# Counting the levels of the truncated V-shaped well

**Lecturer:** Take a nonrelativistic particle of constant mass $m$ on the whole line, in the potential

$$V(x)=\begin{cases}-V_0\left(1-|x|/a\right), & |x|<a,\\ 0, & |x|\ge a,\end{cases}$$

with $V_0>0$ and $a>0$. A level is an energy $E$ at which

$$-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}+V\psi=E\psi$$

has a nonzero square-integrable solution. Since $V$ is bounded, $\psi$ and its slope are continuous. We want the number $N$ of levels, without counting spin.

**Student:** First you have to say where the levels can lie. What rules out one at the rim of the well, or above it?

**Lecturer:** For $x>a$ the solution is a combination of a sine and a cosine if $E>0$, and a linear function if $E=0$. Neither is square-integrable unless it vanishes, and then the uniqueness theorem for linear differential equations makes $\psi$ vanish everywhere. So $E<0$, and for $x>a$

$$\psi\propto e^{-\kappa x/a},\qquad \kappa=\frac{a\sqrt{-2mE}}{\hbar}>0 .$$

This tail fixes the whole solution up to a factor, so each level is nondegenerate. Because $V$ is even, $\psi(-x)$ is a solution at the same energy and must be a multiple of $\psi(x)$. Reflecting twice shows that the multiple is $\pm1$, so we may work on $x\ge0$.

Put $t=1-x/a$, which runs from $0$ at the edge to $1$ at the centre, and write $\psi(x)=u(t)$. Define the strength of the well by

$$\xi=\frac{2a}{3\hbar}\sqrt{2mV_0},\qquad g=\frac{2mV_0a^2}{\hbar^2}=\frac94\,\xi^2 .$$

Inside the well $V=-V_0t$, and outside we normalise the tail to $e^{\kappa t}$. With primes for derivatives in $t$, the problem on $0\le t\le1$ becomes

$$u''+(gt-\kappa^2)\,u=0,\qquad u(0)=1,\quad u'(0)=\kappa . \tag{1}$$

The solution joins its mirror image with continuous value and slope when

$$u'(1)=0\quad\text{(even level)},\qquad u(1)=0\quad\text{(odd level)} . \tag{2}$$

**Student:** Then I have to solve two transcendental equations for $\kappa$. How can you count their roots without finding them?

**Lecturer:** By turning both into one condition on an angle. The functions $u$ and $u'$ cannot vanish together, again by uniqueness, so we can write

$$u=r\cos\theta,\qquad u'=-r\sin\theta,\qquad r>0 .$$

Choose $\theta$ continuous in $t$, starting from $\theta=-\arctan\kappa$ at $t=0$. Differentiating $\tan\theta=-u'/u$ and using (1) gives

$$\theta'=\frac{u'^2-uu''}{r^2}=\sin^2\theta+(gt-\kappa^2)\cos^2\theta . \tag{3}$$

Call the angle at the centre $\Theta(\kappa)$. It is a smooth function of $\kappa$, because the equation and the initial values in (1) depend smoothly on $\kappa$. The conditions (2) now read

$$\Theta(\kappa)=\frac{n\pi}{2},\qquad n\ \text{an integer}, \tag{4}$$

with even $n$ for even levels and odd $n$ for odd levels.

**Student:** That does not count anything yet. If $\Theta$ went up and down with $\kappa$, one value of $n$ could give several levels.

**Lecturer:** So we prove that it is monotonic. Let $v=\partial u/\partial\kappa$. Differentiating (1) with respect to $\kappa$ gives

$$v''+(gt-\kappa^2)\,v=2\kappa u,\qquad v(0)=0,\quad v'(0)=1 .$$

The combination $W=uv'-u'v$ therefore obeys

$$W'=uv''-u''v=2\kappa u^2,\qquad W(0)=1 .$$

Differentiating $\tan\theta=-u'/u$ with respect to $\kappa$ gives $\partial\theta/\partial\kappa=-W/r^2$. Integrating $W'$ from the edge to the centre, we find

$$\frac{d\Theta}{d\kappa}=-\frac{1+2\kappa\int_0^1u^2\,dt}{r(1)^2}<0\qquad(\kappa\ge0). \tag{5}$$

Each $n$ thus gives at most one level.

**Student:** You still need the range of $\Theta$. Why should negative $n$ not contribute when $\kappa$ is large?

**Lecturer:** Take $\kappa^2\ge g$, which means $E\le-V_0$. Then $u''=(\kappa^2-gt)u$ is nonnegative as long as $u$ is positive. Since $u$ and $u'$ start positive, both stay positive up to the centre. The angle stays in its initial quadrant, so $-\pi/2<\Theta<0$, and (4) has no solution there.

Now lower $\kappa$ from $\sqrt g$ to $0$. By (5), $\Theta$ rises strictly from a value between $-\pi/2$ and $0$ to $\Theta(0)$, passing each intermediate value once. Hence

$$N=\text{number of integers } n\ge0 \text{ with } \frac{n\pi}{2}<\Theta(0). \tag{6}$$

A larger $n$ belongs to a smaller $\kappa$, so $n$ labels the levels in order of increasing energy.

**Student:** You showed that $E=0$ is not a level, and now the whole count rests on the solution at $E=0$.

**Lecturer:** That solution supplies the end point of the range of $\Theta$, and for this it need not be normalisable. If $\Theta(0)$ equals $n\pi/2$, the root of (4) is $\kappa=0$. The corresponding function is a nonzero constant outside the well and is not a level, which is why the inequality in (6) is strict.

To evaluate (6), set $\kappa=0$ in (3):

$$\theta'=\sin^2\theta+gt\cos^2\theta>0\qquad(t>0).$$

The angle starts at $0$ and increases strictly with $t$. So $\Theta(0)>0$, and $n=0$ is counted for every $\xi>0$. Each $n\ge1$ is counted precisely when $\theta$ passes $n\pi/2$ at some point of $0<t<1$, and it can pass that value just once. Writing $u_0$ for the solution at $\kappa=0$, these points are zeros of $u_0$ for odd $n$ and zeros of $u_0'$ for even $n$. Therefore

$$N=1+(\text{zeros of }u_0\text{ in }0<t<1)+(\text{zeros of }u_0'\text{ in }0<t<1). \tag{7}$$

**Student:** Then we need $u_0$ itself, and the coefficient in $u_0''+gt\,u_0=0$ is not constant.

**Lecturer:** Change the variable to $z=\xi t^{3/2}$. Then $dz/dt=\tfrac32\xi t^{1/2}$, and

$$\frac{d^2}{dt^2}=\frac94\xi^2t\left(\frac{d^2}{dz^2}+\frac1{3z}\frac{d}{dz}\right).$$

The prefactor is $gt$, so it divides out:

$$\frac{d^2u_0}{dz^2}+\frac1{3z}\frac{du_0}{dz}+u_0=0 .$$

Substitute $u_0=z^{1/3}w(z)$ and denote derivatives in $z$ by subscripts. We have

$$\frac{du_0}{dz}=z^{1/3}\left(w_z+\frac{w}{3z}\right),\qquad \frac{d^2u_0}{dz^2}=z^{1/3}\left(w_{zz}+\frac{2w_z}{3z}-\frac{2w}{9z^2}\right),$$

and so

$$w_{zz}+\frac{w_z}{z}+\left(1-\frac1{9z^2}\right)w=0 .$$

This is Bessel's equation of order $1/3$, with independent solutions $J_{1/3}(z)$ and $J_{-1/3}(z)$.

**Student:** And $J_{-1/3}$ diverges at $z=0$, so I would discard it.

**Lecturer:** The initial conditions apply to $u_0$, which carries the extra factor $z^{1/3}$. For small $z$,

$$J_\nu(z)=\frac{(z/2)^\nu}{\Gamma(1+\nu)}\left[1+O(z^2)\right].$$

Thus $z^{1/3}J_{1/3}$ starts as $z^{2/3}\propto t$, with zero value and nonzero slope. The product $z^{1/3}J_{-1/3}$ starts as a constant times $1+O(t^3)$, with finite value and zero slope. At $\kappa=0$, (1) demands $u_0(0)=1$ and $u_0'(0)=0$, so it is $J_{1/3}$ that drops out:

$$u_0=\Gamma\!\left(\tfrac23\right)\left(\frac z2\right)^{1/3}J_{-1/3}(z).$$

The Bessel identity $\frac{d}{dz}\left[z^{-\nu}J_\nu\right]=-z^{-\nu}J_{\nu+1}$, taken at $\nu=-1/3$, gives the slope:

$$u_0'=-\frac32\,\xi\,t^{1/2}\,\Gamma\!\left(\tfrac23\right)\left(\frac z2\right)^{1/3}J_{2/3}(z).$$

The factors in front of the Bessel functions do not vanish for $t>0$, and $0<t<1$ maps one-to-one onto $0<z<\xi$. Equation (7) becomes our result:

$$\boxed{N=1+Z_{-1/3}(\xi)+Z_{2/3}(\xi)} \tag{8}$$

Here $Z_\nu(\xi)$ is the number of zeros of $J_\nu(z)$ in the open interval $0<z<\xi$. There are $Z_{-1/3}$ odd levels and $1+Z_{2/3}$ even ones. The formula holds for every $\xi>0$, given the constant mass and the symmetric potential we started from.

**Student:** But $J_{2/3}$ also vanishes at $z=0$. Have you lost a level there?

**Lecturer:** That zero is the starting value $\theta=0$. It belongs to $n=0$, the even ground state, which the leading $1$ already counts.

For the rest, list the positive zeros of both functions together as $\xi_1<\xi_2<\dots$, and put $\xi_0=0$. Since $\theta$ meets odd and even multiples of $\pi/2$ in turn, the zeros alternate, beginning with one of $J_{-1/3}$. Then (8) says

$$N=n+1\qquad\text{for}\qquad \xi_n<\xi\le\xi_{n+1}. \tag{9}$$

Solving for the zeros numerically gives these thresholds:

| $n$ | Parity of the new level | Zero of | $\xi_n$ |
|---|---|---|---|
| 1 | odd | $J_{-1/3}$ | 1.866 |
| 2 | even | $J_{2/3}$ | 3.376 |
| 3 | odd | $J_{-1/3}$ | 4.988 |
| 4 | even | $J_{2/3}$ | 6.530 |

In particular, the first odd level requires $\xi$ to exceed 1.866.

**Student:** For a deep well that would be a long table. How does $N$ grow with $\xi$?

**Lecturer:** McMahon's expansion puts the $k$-th positive zero of $J_\nu$ at $(k+\nu/2-1/4)\pi+O(1/k)$ for large $k$. Insert $\nu=-1/3$ with $n=2k-1$, or $\nu=2/3$ with $n=2k$. Both give

$$\xi_n=\frac\pi2\left(n+\frac16\right)+O(1/n),$$

so $N=2\xi/\pi+O(1)$ as $\xi\to\infty$. The count grows in proportion to $a\sqrt{mV_0}$.

**Student:** Then apply (8) to a graded InGaN/GaN well. What must I suppose to get your potential? An electric field across the layer would spoil the symmetry behind (2).

**Lecturer:** We define a model of such a well. The indium content rises linearly from zero at $x=\pm a$ to a maximum at the centre, and we assume that the conduction-band edge falls linearly with it. We assume no polarisation or space-charge field, thick GaN barriers, and a single parabolic band with the same effective mass throughout. Motion in the plane of the layer then separates, and each level is the bottom of one electron subband.

Take an assumed mass of 0.2 free-electron masses, an assumed depth $V_0$ of 0.3 eV and an assumed half-width $a$ of 5 nm. These give

$$\xi=\frac{2a}{3\hbar}\sqrt{2mV_0}=4.18.$$

This lies between $\xi_2$ and $\xi_3$. One zero of $J_{-1/3}$ and one positive zero of $J_{2/3}$ lie below it, so

$$N=1+1+1=3 .$$

The model well binds three subbands, two even and one odd.

The number of levels $N$ from (8) is plotted against the strength $\xi$: it rises by one just past each threshold $\xi_n$, and our model well, marked at $\xi=4.18$, lies on the step $N=3$. The straight line $2\xi/\pi+5/6$ follows from putting $N=n+1$ in McMahon's estimate of $\xi_n$. Although that estimate is made for large $n$, the line passes close to the upper corner of every jump, even the first at $\xi_1=1.866$.

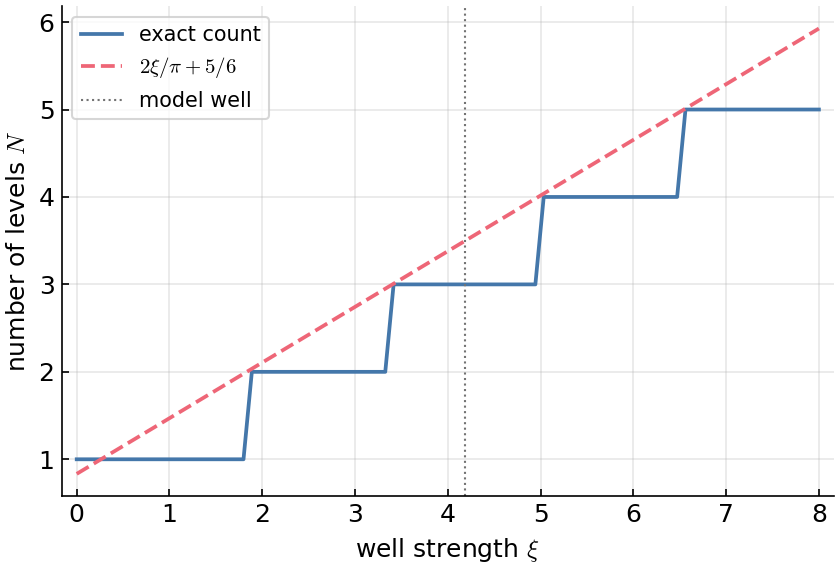

**Student:** And how far can the width change before that answer does?

**Lecturer:** At fixed mass and depth, level $n$ is bound once the half-width exceeds

$$a_n=\frac{3\hbar\,\xi_n}{2\sqrt{2mV_0}} .$$

For our model, $a_1$ is 2.23 nm, $a_2$ is 4.03 nm and $a_3$ is 5.96 nm. By (9), it has a single subband for $a\le a_1$, two for $a_1<a\le a_2$, and three for half-widths above 4.03 nm and up to 5.96 nm.